\section{Scaling laws of a recombination-dominated electronegative discharge}

In an electronegative discharge, a positive ion can disappear by reaching a wall or by recombining with a negative ion in the volume. When volume recombination dominates, the particle balances fix the electron temperature without reference to the power or the size of the chamber. The power balance then gives an electron density proportional to the absorbed power $P$ and, if negative ions greatly outnumber electrons, a positive-ion density proportional to $P^{1/2}$.

\subsection{Premises and conventions}

A steady discharge fills a volume $V$ bounded by walls of area $A$. Densities and fluxes are averages over a period of the driving field. The following premises define the model.

\begin{enumerate}
\item There is one neutral species of fixed density $n_g$, one species of singly charged positive ions of density $n_+$, one species of singly charged negative ions of density $n_-$, and electrons of density $n_e$. All densities are uniform in the volume, and the plasma is quasineutral:
\begin{equation}
n_+=n_-+n_e .
\label{eq:neutral}
\end{equation}
\item Ionization, with rate coefficient $K_{iz}$, creates a positive ion and an electron. Attachment, with coefficient $K_{att}$, turns an electron into a negative ion. Recombination of positive with negative ions has the constant coefficient $K_{rec}$. Detachment and electron--ion recombination are left out.
\item Negative ions do not reach the walls. Positive ions arrive there with flux density
\begin{equation}
\Gamma_+=u_w n_+ ,
\label{eq:wall}
\end{equation}
where the effective loss speed $u_w$ does not depend on the densities.
\item The electrons are Maxwellian. Their temperature $T_e$ is stated in volts, so that the thermal energy is $eT_e$, with $e$ the elementary charge. Energies $\mathcal{E}$ are also stated in volts. The coefficients $K_{iz}$ and $K_{att}$ depend on $T_e$ alone, and $K_{iz}/K_{att}$ rises continuously and strictly with $T_e$, from below one to above one.
\end{enumerate}

The wall-loss frequency of a positive ion is
\begin{equation}
\nu_w=\frac{\Gamma_+A}{n_+V}=\frac{u_wA}{V}.
\label{eq:nuw}
\end{equation}

\subsection{Particle balances and the electron temperature}

In the steady state the creation of positive ions equals their loss by recombination and at the walls:
\begin{equation}
K_{iz}n_gn_eV=K_{rec}n_+n_-V+\Gamma_+A .
\label{eq:pos}
\end{equation}
Negative ions are created by attachment and lost by recombination:
\begin{equation}
K_{att}n_gn_eV=K_{rec}n_+n_-V .
\label{eq:neg}
\end{equation}
Subtracting \eqref{eq:neg} from \eqref{eq:pos} removes the recombination term, because each recombination event consumes one ion of each sign:
\begin{equation}
(K_{iz}-K_{att})\,n_gn_eV=\Gamma_+A .
\label{eq:diff}
\end{equation}
This is also the electron balance: the net production of electrons in the volume equals their loss to the walls, which matches the loss of positive ions.

Let $\delta$ be the fraction of the positive ions created that are lost at the walls,
\begin{equation}
\delta=\frac{\Gamma_+A}{K_{iz}n_gn_eV}.
\label{eq:delta}
\end{equation}
Division of \eqref{eq:diff} by $K_{iz}n_gn_eV$ gives
\begin{equation}
K_{att}=(1-\delta)K_{iz}.
\label{eq:ratio}
\end{equation}
The remaining fraction $1-\delta$ recombines. The ratio of the two loss terms in \eqref{eq:pos} is therefore
\begin{equation}
\frac{\delta}{1-\delta}=\frac{\nu_wn_+}{K_{rec}n_+n_-}=\frac{\nu_w}{K_{rec}n_-}.
\label{eq:branch}
\end{equation}
Volume loss dominates when $K_{rec}n_-\gg\nu_w$, which is the same as $\delta\ll1$. To leading order, $\delta=0$ in \eqref{eq:ratio}, and the temperature $T_*$ follows from
\begin{equation}
K_{iz}(T_*)=K_{att}(T_*)\equiv K_* .
\label{eq:tstar}
\end{equation}
By the fourth premise this equation has one root. Neither $P$, $n_g$, $V$ nor $A$ appears in it, so $T_*$ is independent of all four.

For an explicit root, take the model coefficients
\begin{equation}
K_{iz}=K_0\,e^{-\mathcal{E}_{iz}/T_e},\qquad K_{att}=K_a,\qquad K_0>K_a ,
\label{eq:arr}
\end{equation}
with constant $K_0$, $K_a$ and $\mathcal{E}_{iz}$. Their ratio rises strictly from zero to $K_0/K_a>1$, as the fourth premise requires. Taking the logarithm of \eqref{eq:ratio} gives
\begin{equation}
T_e=\frac{\mathcal{E}_{iz}}{\ln(K_0/K_a)+\ln(1-\delta)},\qquad
T_*=\frac{\mathcal{E}_{iz}}{\ln(K_0/K_a)} .
\label{eq:texact}
\end{equation}
With $\ln(1-\delta)=-\delta+O(\delta^2)$ and $\ln(K_0/K_a)=\mathcal{E}_{iz}/T_*$, expansion of the first expression yields
\begin{equation}
T_e=T_*\left(1+\frac{T_*}{\mathcal{E}_{iz}}\,\delta+O(\delta^2)\right).
\label{eq:tshift}
\end{equation}
A small wall loss raises the temperature, since ionization must then exceed attachment.

\subsection{Power balance and the electron density}

Let $e\mathcal{E}_c$ be the energy that electrons lose in the volume per ionization event. It contains the ionization energy, the energy spent on excitation, and the kinetic energy of electrons removed by attachment. With one excitation process of coefficient $K_{ex}$ and energy $\mathcal{E}_{ex}$, and with a mean energy $\mathcal{E}_a$ removed per attachment,
\begin{equation}
\mathcal{E}_c=\mathcal{E}_{iz}+\frac{K_{ex}}{K_{iz}}\mathcal{E}_{ex}+\frac{K_{att}}{K_{iz}}\mathcal{E}_a .
\label{eq:ec}
\end{equation}
Elastic losses are left out of this model.

The constant coefficient $K_{att}=K_a$ is realized by a cross section inversely proportional to the electron speed. Every electron then attaches at the same rate, so the mean energy removed is the mean energy of the Maxwellian distribution. With $x$ the electron energy divided by $eT_e$,
\begin{equation}
\mathcal{E}_a=T_e\,
\frac{\int_0^\infty x^{3/2}e^{-x}\,dx}{\int_0^\infty x^{1/2}e^{-x}\,dx}
=\frac32T_e .
\label{eq:ea}
\end{equation}

Each electron--ion pair lost to the walls costs a further energy $e\mathcal{E}_w$. This is the kinetic energy carried out by the electron plus the energy taken from the field by the ion on its way to the wall. Other power uptake by ions is left out. The absorbed power is then
\begin{equation}
P=e\mathcal{E}_cK_{iz}n_gn_eV+e\mathcal{E}_w\Gamma_+A
=eK_{iz}n_gn_eV\left(\mathcal{E}_c+\delta\,\mathcal{E}_w\right),
\label{eq:power}
\end{equation}
where the second form uses \eqref{eq:delta}. Solving for the electron density gives
\begin{equation}
n_e=\frac{P}{eVK_{iz}n_g(\mathcal{E}_c+\delta\,\mathcal{E}_w)} .
\label{eq:nefull}
\end{equation}
In the volume-loss limit, with $\delta\ll1$ and $\delta\,\mathcal{E}_w\ll\mathcal{E}_c$, the coefficients take their values at $T_*$. Writing $\mathcal{E}_*=\mathcal{E}_c(T_*)$, we obtain
\begin{equation}
\boxed{\,n_e=\frac{P}{eVK_*n_g\mathcal{E}_*}\,}
\label{eq:nelaw}
\end{equation}
Since $K_*$ and $\mathcal{E}_*$ depend on $T_*$ alone, the density $n_e$ is proportional to $P/V$ and inversely proportional to $n_g$. This step makes no assumption about the ratio $n_-/n_e$.

\subsection{The positive-ion density}

In the same limit, insert $n_-=n_+-n_e$ and \eqref{eq:nelaw} into the negative-ion balance \eqref{eq:neg}. The gas density and the attachment coefficient cancel:
\begin{equation}
n_+(n_+-n_e)=\frac{K_*n_gn_e}{K_{rec}}=\frac{P}{eV\mathcal{E}_*K_{rec}}\equiv n_r^2 .
\label{eq:quad}
\end{equation}
The positive root of this quadratic equation is
\begin{equation}
n_+=\frac{n_e}{2}+\sqrt{\frac{n_e^2}{4}+n_r^2}\; .
\label{eq:root}
\end{equation}
When $n_e\ll n_r$ it reduces to
\begin{equation}
\boxed{\,n_+= n_r=\left(\frac{P}{eV\mathcal{E}_*K_{rec}}\right)^{1/2}}
\label{eq:nplaw}
\end{equation}
to leading order. The square root arises because production is proportional to $P$ while recombination, with $n_-\simeq n_+$, is quadratic in $n_+$.

The electronegativity $\alpha=n_-/n_e$ shows how the exponent changes when electrons are not a small minority. Denote by $s$ and $t$ the logarithmic derivatives of $n_+$ and $n_-$ with respect to $P$, taken at fixed $V$ and $n_g$. The product $n_+n_-$ is proportional to $P$ by \eqref{eq:quad}, and so is the difference $n_+-n_-=n_e$. Hence
\begin{equation}
s+t=1,\qquad s\,n_+-t\,n_-=n_+-n_- .
\end{equation}
Elimination of $t$ gives $s(n_++n_-)=n_+$, or
\begin{equation}
s=\frac{d\ln n_+}{d\ln P}=\frac{n_+}{n_++n_-}=\frac{1+\alpha}{1+2\alpha}.
\label{eq:slope}
\end{equation}
The exponent tends to $1/2$ for $\alpha\to\infty$ and to $1$ for $\alpha\to0$.

\subsection{The range of power}

The two conditions, small wall loss and large electronegativity, bound the power from opposite sides. For $\alpha\gg1$, equations \eqref{eq:nelaw} and \eqref{eq:nplaw} give
\begin{equation}
\alpha\simeq\frac{n_r}{n_e}=\left(\frac{P_\alpha}{P}\right)^{1/2},\qquad
P_\alpha=\frac{eV\mathcal{E}_*K_*^2n_g^2}{K_{rec}} .
\label{eq:palpha}
\end{equation}
At fixed $V$, the electronegativity thus falls as $P^{-1/2}$ and rises in proportion to $n_g$. For small $\delta$ and $n_-\simeq n_r$, equation \eqref{eq:branch} gives
\begin{equation}
\delta\simeq\frac{\nu_w}{K_{rec}n_r}=\left(\frac{P_w}{P}\right)^{1/2},\qquad
P_w=\frac{eV\mathcal{E}_*\nu_w^2}{K_{rec}} .
\label{eq:pw}
\end{equation}
The linear law for $n_e$ and the square-root law for $n_+$ therefore hold together for
\begin{equation}
P_w\ll P\ll P_\alpha ,
\label{eq:window}
\end{equation}
provided also that $\delta\,\mathcal{E}_w\ll\mathcal{E}_*$. Division of the two limits gives
\begin{equation}
\frac{P_w}{P_\alpha}=\left(\frac{\nu_w}{K_*n_g}\right)^2 ,
\end{equation}
so such a range exists when the attachment frequency $K_*n_g$ greatly exceeds the wall-loss frequency of the positive ions.

\subsection{Illustration: SF$_6$ at 300 mTorr in a 3 cm gap}

A model discharge represents SF$_6$ at a pressure $p$ of 300 mTorr between parallel plates separated by $l=$ 3 cm. The gas is treated as undissociated and ideal, and loss at the side boundary is left out. Each plate has area $S$, so $V=Sl$, $A=2S$ and $\nu_w=2u_w/l$. The rate coefficients have the form \eqref{eq:arr}, with $K_{ex}=K_xe^{-\mathcal{E}_{ex}/T_e}$ for excitation. All parameters in the following table are assumed, so the results belong to the model.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Value & Unit\\
\hline
Gas temperature $T_g$ & 300 & K\\
Plate area $S$ & 500 & cm$^2$\\
Absorbed power $P$ & 100 & W\\
Ionization prefactor $K_0$ & 10⁻⁷ & cm$^3$\,s$^{-1}$\\
Ionization energy $\mathcal{E}_{iz}$ & 16 & V\\
Attachment coefficient $K_a$ & 10⁻⁹ & cm$^3$\,s$^{-1}$\\
Excitation prefactor $K_x$ & 10⁻⁷ & cm$^3$\,s$^{-1}$\\
Excitation energy $\mathcal{E}_{ex}$ & 8 & V\\
Recombination coefficient $K_{rec}$ & 10⁻⁷ & cm$^3$\,s$^{-1}$\\
Wall-loss speed $u_w$ & 20 & m\,s$^{-1}$\\
Wall energy per pair $\mathcal{E}_w$ & 40 & V\\
\hline
\end{tabular}
\end{center}

The ideal-gas law gives $n_g=p/(k_BT_g)=$ 9.66 × 10²¹ m$^{-3}$, where $k_B$ is the Boltzmann constant. From \eqref{eq:texact}, $T_*=$ 3.47 V. At this temperature $K_*=K_a$, and \eqref{eq:ec} with \eqref{eq:ea} becomes
\begin{equation}
\mathcal{E}_*=\mathcal{E}_{iz}+\frac{K_x}{K_a}e^{-\mathcal{E}_{ex}/T_*}\mathcal{E}_{ex}+\frac32T_* ,
\end{equation}
which equals 101 V. The scaling laws \eqref{eq:nelaw} and \eqref{eq:nplaw} then yield
\begin{center}
$n_e=$ 4.26 × 10¹⁴ m$^{-3}$, \quad $n_+=$ 2.03 × 10¹⁷ m$^{-3}$,
\end{center}
and their ratio $n_r/n_e$ is 476.

The limits of the power range are $P_w=$ 0.432 W and $P_\alpha=$ 2.27 × 10⁷ W. The chosen power lies between them, more than a hundred times above the lower limit and more than a thousand times below the upper one. The estimate \eqref{eq:pw} puts the wall-loss fraction at 6.58 percent.

The balances can also be solved with the wall terms retained. Equation \eqref{eq:diff} fixes the density ratio at a trial temperature, and \eqref{eq:neg} with \eqref{eq:neutral} then fixes the electron density:
\begin{equation}
r=\frac{n_+}{n_e}=\frac{(K_{iz}-K_{att})n_g}{\nu_w},\qquad
n_e=\frac{K_{att}n_g}{K_{rec}\,r(r-1)},\qquad r>1 .
\label{eq:elim}
\end{equation}
Insertion into \eqref{eq:power} leaves one equation for $T_e$. Its numerical solution is compared with the scaling laws below.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Scaling law & Wall terms retained\\
\hline
$T_e$ (V) & 3.47 & 3.52\\
$n_e$ (m$^{-3}$) & 4.26 × 10¹⁴ & 4.00 × 10¹⁴\\
$n_+$ (m$^{-3}$) & 2.03 × 10¹⁷ & 1.97 × 10¹⁷\\
\hline
\end{tabular}
\end{center}

The scaling laws overestimate $n_e$ by 6.5 percent and $n_+$ by 3.1 percent, and they underestimate $T_e$ by 1.4 percent. When the power is quadrupled with all other parameters held fixed, the solution with wall terms gives an increase of $n_e$ by a factor of 4.13 and of $n_+$ by a factor of 2.03. The scaling laws predict factors of 4 and 2. In this model discharge, the electron density thus responds nearly linearly to power, while the positive-ion density follows nearly its square root.

Inserting \eqref{eq:elim} into the power balance \eqref{eq:power} at each value of $P$ gives the densities plotted here with the scaling laws \eqref{eq:nelaw} and \eqref{eq:nplaw}, for 300 mTorr, a gap of 3 cm and the other parameters of the table held fixed. Well above $P_w$ the solutions with wall terms lie close to the two straight lines, of slope 1 for $n_e$ and $1/2$ for $n_+$. Towards and below $P_w$ both densities drop beneath their scaling laws, because wall loss is no longer small.

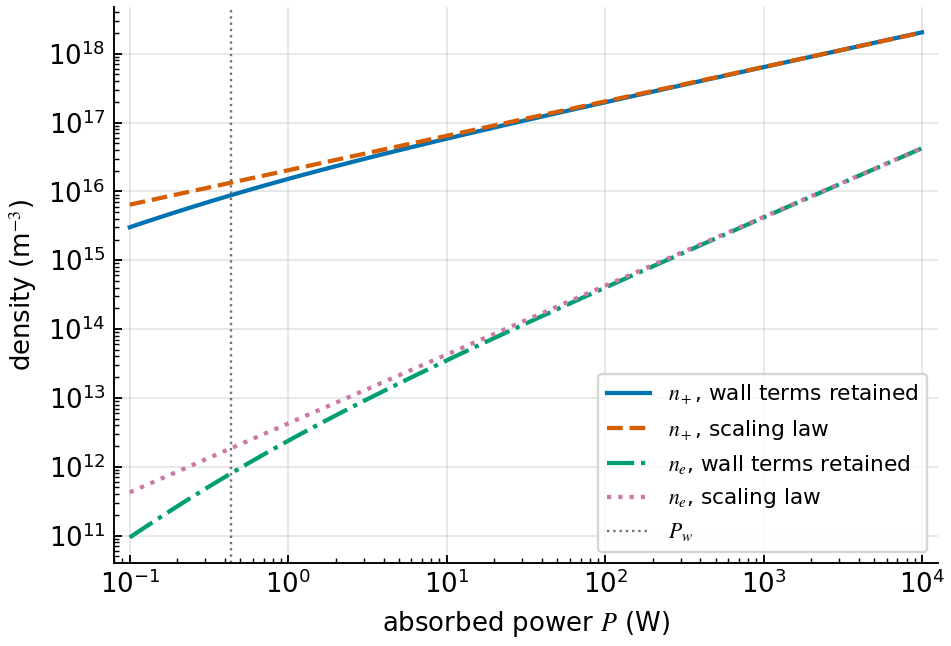

